\section*{Can one ellipsometer reading give both index and thickness of a transparent film?}

\subsection*{Question}

I have a spin-on SiOCH film on silicon and one ellipsometer reading, taken in air at wavelength $\lambda=633$ nm and angle of incidence $\theta_0=70^\circ$:
\begin{equation}
\psi=48.89^\circ,\qquad \Delta=270.60^\circ .
\end{equation}
The standard uncertainties are $\sigma_\psi=0.02^\circ$ and $\sigma_\Delta=0.05^\circ$, with independent errors. A stylus step puts the thickness within 30 nm of 130 nm. All these readings are made up for the exercise and rounded as instrument output is.

I treat the film as uniform, isotropic and transparent, with an index $n$ between 1.30 and 1.50. For the substrate I use an assumed complex index $N_2=3.9+0.02i$. Can I get $n$ and the thickness $d$ without a two-parameter fit, and how do the reading errors carry through?

\subsection*{Answer}

Yes. For each trial index the thickness follows from a quadratic equation, generally as a complex number. Requiring it to be real fixes the index, so the search has one unknown.

\textbf{1. The quadratic.} Take fields varying as $e^{-i\omega t}$, so that absorption means a positive imaginary part of the index. Set the air index to 1, $N_1=n$, and $q_j=\sqrt{N_j^2-\sin^2\theta_0}$. Define $\rho=r_p/r_s=\tan\psi\,e^{i\Delta}$, with the interface coefficients
\begin{equation}
u_s=\frac{q_0-q_1}{q_0+q_1},\quad
v_s=\frac{q_1-q_2}{q_1+q_2},\quad
u_p=\frac{n^2q_0-q_1}{n^2q_0+q_1},\quad
v_p=\frac{N_2^2q_1-n^2q_2}{N_2^2q_1+n^2q_2}.
\end{equation}
Here $u$ belongs to air/film and $v$ to film/substrate. Summing the multiple reflections gives, for each polarisation,
\begin{equation}
r=\frac{u+vX}{1+uvX},\qquad X=e^{2i\beta},\qquad \beta=\frac{2\pi q_1d}{\lambda}.
\end{equation}
Dividing $r_p$ by $r_s$ and multiplying out,
\begin{equation}
\rho=\frac{A+BX+CX^2}{D+EX+FX^2},
\end{equation}
\begin{equation}
\begin{aligned}
A&=u_p, & B&=v_p+u_pu_sv_s, & C&=v_pu_sv_s,\\
D&=u_s, & E&=v_s+u_pv_pu_s, & F&=u_pv_pv_s .
\end{aligned}
\end{equation}
Provided the denominator is nonzero, this is equivalent to
\begin{equation}
PX^2+QX+R=0,\quad P=C-\rho F,\quad Q=B-\rho E,\quad R=A-\rho D .
\end{equation}
For nonzero $P$ and $Q$, let $w=\sqrt{1-4PR/Q^2}$ with $\operatorname{Re}w\ge0$. The roots are
\begin{equation}
X_<=-\frac{2R}{Q(1+w)},\qquad X_>=-\frac{Q(1+w)}{2P}.
\end{equation}
Since $|1+w|\ge|1-w|$, the labels order the roots by modulus: $|X_<|\le|X_>|$.

\textbf{2. The reality test.} Solving $X=e^{2i\beta}$ for the thickness gives
\begin{equation}
d=\frac{\lambda}{4\pi q_1}\left(\arg X+2\pi m-i\ln|X|\right),
\end{equation}
where $m$ is an integer. A transparent film with $n>\sin\theta_0$ has real $q_1$, hence
\begin{equation}
\operatorname{Im}d=-\frac{\lambda}{4\pi q_1}\ln|X| .
\end{equation}
So $\operatorname{Im}d=0$ and $|X|=1$ are the same condition. The true index must satisfy it for one of the two roots. Conversely, any $n$ that satisfies it, paired with its real $d$, reproduces $\rho$. The test therefore finds every index compatible with the reading, but it doesn't by itself choose among several.

\textbf{3. Your reading.} The scan below uses $X_<$ for the thickness, with $m=0$ and $-\pi<\arg X\le\pi$.

\begin{center}
\begin{tabular}{ccccc}
\hline
trial $n$ & $|X_<|$ & $|X_>|$ & $\operatorname{Re}d$ (nm) & $\operatorname{Im}d$ (nm)\\
\hline
1.30 & 0.815 & 5.98 & 135.8 & $11.46$\\
1.34 & 0.890 & 5.67 & 128.8 & $6.12$\\
1.38 & 0.964 & 5.44 & 122.7 & $1.84$\\
1.42 & 1.036 & 5.27 & 117.4 & $-1.67$\\
1.46 & 1.107 & 5.15 & 112.7 & $-4.60$\\
1.50 & 1.178 & 5.06 & 108.5 & $-7.06$\\
\hline
\end{tabular}
\end{center}

From row to row $|X_<|$ rises and passes 1 once, while $|X_>|$ is above 1 in every row. I take that crossing as the solution. Solving $\ln|X_<|=0$ between the end points gives
\begin{equation}
n=1.4000,\qquad \arg X_<=2.4723\ \text{rad}.
\end{equation}
The possible thicknesses are then
\begin{equation}
d_m=120.01\ \text{nm}+m\,\frac{\lambda}{2q_1},\qquad
\frac{\lambda}{2q_1}=305.0\ \text{nm}.
\end{equation}
Negative $m$ gives a negative thickness, and $m\ge1$ lies outside the stylus interval. Thus $m=0$ and $d=120.01$ nm. Putting this pair into a separate characteristic-matrix calculation returns your $\rho$.

Of the two roots, only $X_<$ reaches unit modulus in your index range, while $|X_>|$ stays well above 1 throughout. The figure shows both moduli on a logarithmic scale against the trial index, with $\psi=48.89^\circ$, $\Delta=270.60^\circ$, $\lambda=633$ nm, $\theta_0=70^\circ$ and $N_2=3.9+0.02i$ held fixed. The single crossing of $|X_<|$ with the line $|X|=1$ marks the solution $n=1.4000$.

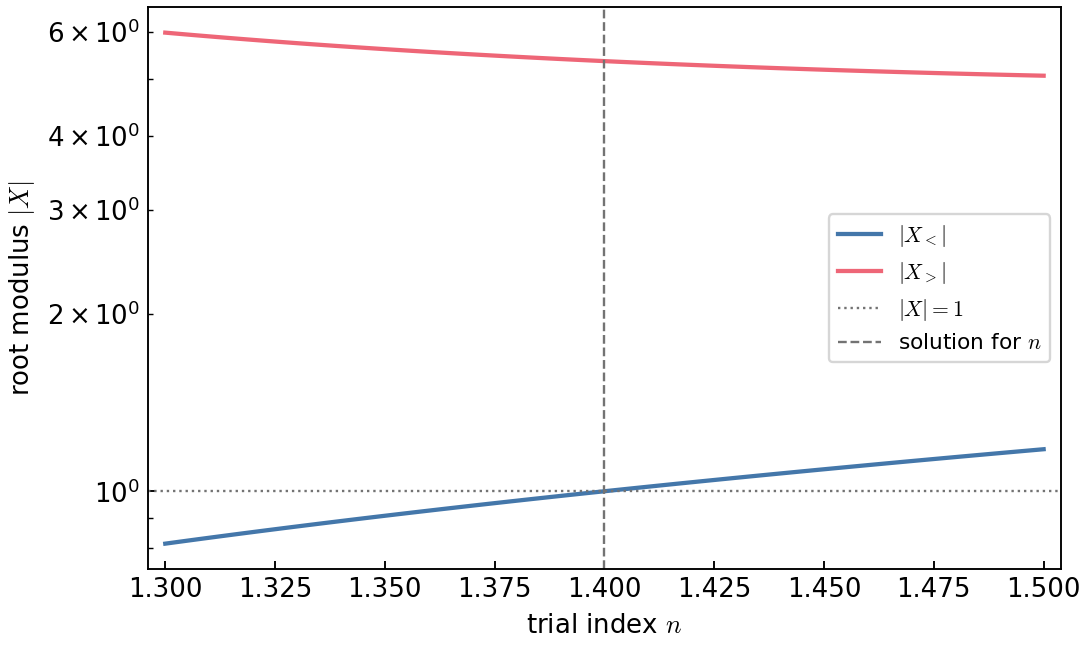

\textbf{4. Error propagation.} Write $G=\ln X_<$ and $K=4\pi q_1/\lambda$. The two real equations behind the solution are
\begin{equation}
\operatorname{Re}G=0,\qquad Kd=\operatorname{Im}G+2\pi m .
\end{equation}
With angles in radians, the reading errors enter through
\begin{equation}
\delta\ln\rho=\frac{2\,\delta\psi}{\sin2\psi}+i\,\delta\Delta .
\end{equation}
Differentiating the quadratic implicitly at $X=X_<$, where $2PX+Q\ne0$, gives
\begin{equation}
G_\rho\equiv\frac{\partial\ln X}{\partial\ln\rho}
=\frac{\rho\,(FX^2+EX+D)}{X(2PX+Q)},\qquad
G_n\equiv\frac{\partial\ln X}{\partial n}
=-\frac{P'X^2+Q'X+R'}{X(2PX+Q)} .
\end{equation}
Primes denote $\partial/\partial n$ at fixed $\rho$. To first order $\delta G=G_n\,\delta n+G_\rho\,\delta\ln\rho$. Its real part must vanish, so
\begin{equation}
\delta n=-\frac{\operatorname{Re}(G_\rho\,\delta\ln\rho)}{\operatorname{Re}G_n}.
\end{equation}
The steeper $\ln|X_<|$ crosses zero, the smaller the index error for a given numerator. Because $K'/K=n/q_1^2$, the second equation gives
\begin{equation}
\delta d=\frac{\operatorname{Im}(G_n\,\delta n+G_\rho\,\delta\ln\rho)}{K}
-\frac{n\,d}{q_1^2}\,\delta n .
\end{equation}
Setting one reading error at a time to zero yields the four sensitivities:
\begin{equation}
\begin{aligned}
\frac{\partial n}{\partial\psi}&=0.00486\ \text{per degree}, &
\frac{\partial n}{\partial\Delta}&=0.00702\ \text{per degree},\\
\frac{\partial d}{\partial\psi}&=0.597\ \text{nm per degree}, &
\frac{\partial d}{\partial\Delta}&=-1.142\ \text{nm per degree}.
\end{aligned}
\end{equation}
For independent errors,
\begin{equation}
\sigma_y^2=\left(\frac{\partial y}{\partial\psi}\right)^2\sigma_\psi^2
+\left(\frac{\partial y}{\partial\Delta}\right)^2\sigma_\Delta^2,
\qquad y=n,\,d .
\end{equation}
The result is
\begin{equation}
n=1.4000\pm0.00036,\qquad
d=(120.01\pm0.058)\ \text{nm}.
\end{equation}
The $\Delta$ term is the larger contribution to both uncertainties. The two results share the same reading errors, so they are correlated:
\begin{equation}
\frac{\operatorname{cov}(n,d)}{\sigma_n\sigma_d}
=\frac{1}{\sigma_n\sigma_d}\left(
\frac{\partial n}{\partial\psi}\frac{\partial d}{\partial\psi}\sigma_\psi^2
+\frac{\partial n}{\partial\Delta}\frac{\partial d}{\partial\Delta}\sigma_\Delta^2
\right)=-0.89.
\end{equation}
The negative sign means that an index that comes out too high tends to go with a thickness that comes out too low. Use this covariance when you calculate anything from both numbers, such as the optical thickness $nd$:
\begin{equation}
\sigma_{nd}^2=d^2\sigma_n^2+n^2\sigma_d^2+2nd\,\operatorname{cov}(n,d),
\qquad \sigma_{nd}=0.047\ \text{nm}.
\end{equation}
These uncertainties cover the errors in $\psi$ and $\Delta$, with $\lambda$, $\theta_0$ and the assumed $N_2$ held fixed. The inferred $n$ and $d$ are those of this one-layer model.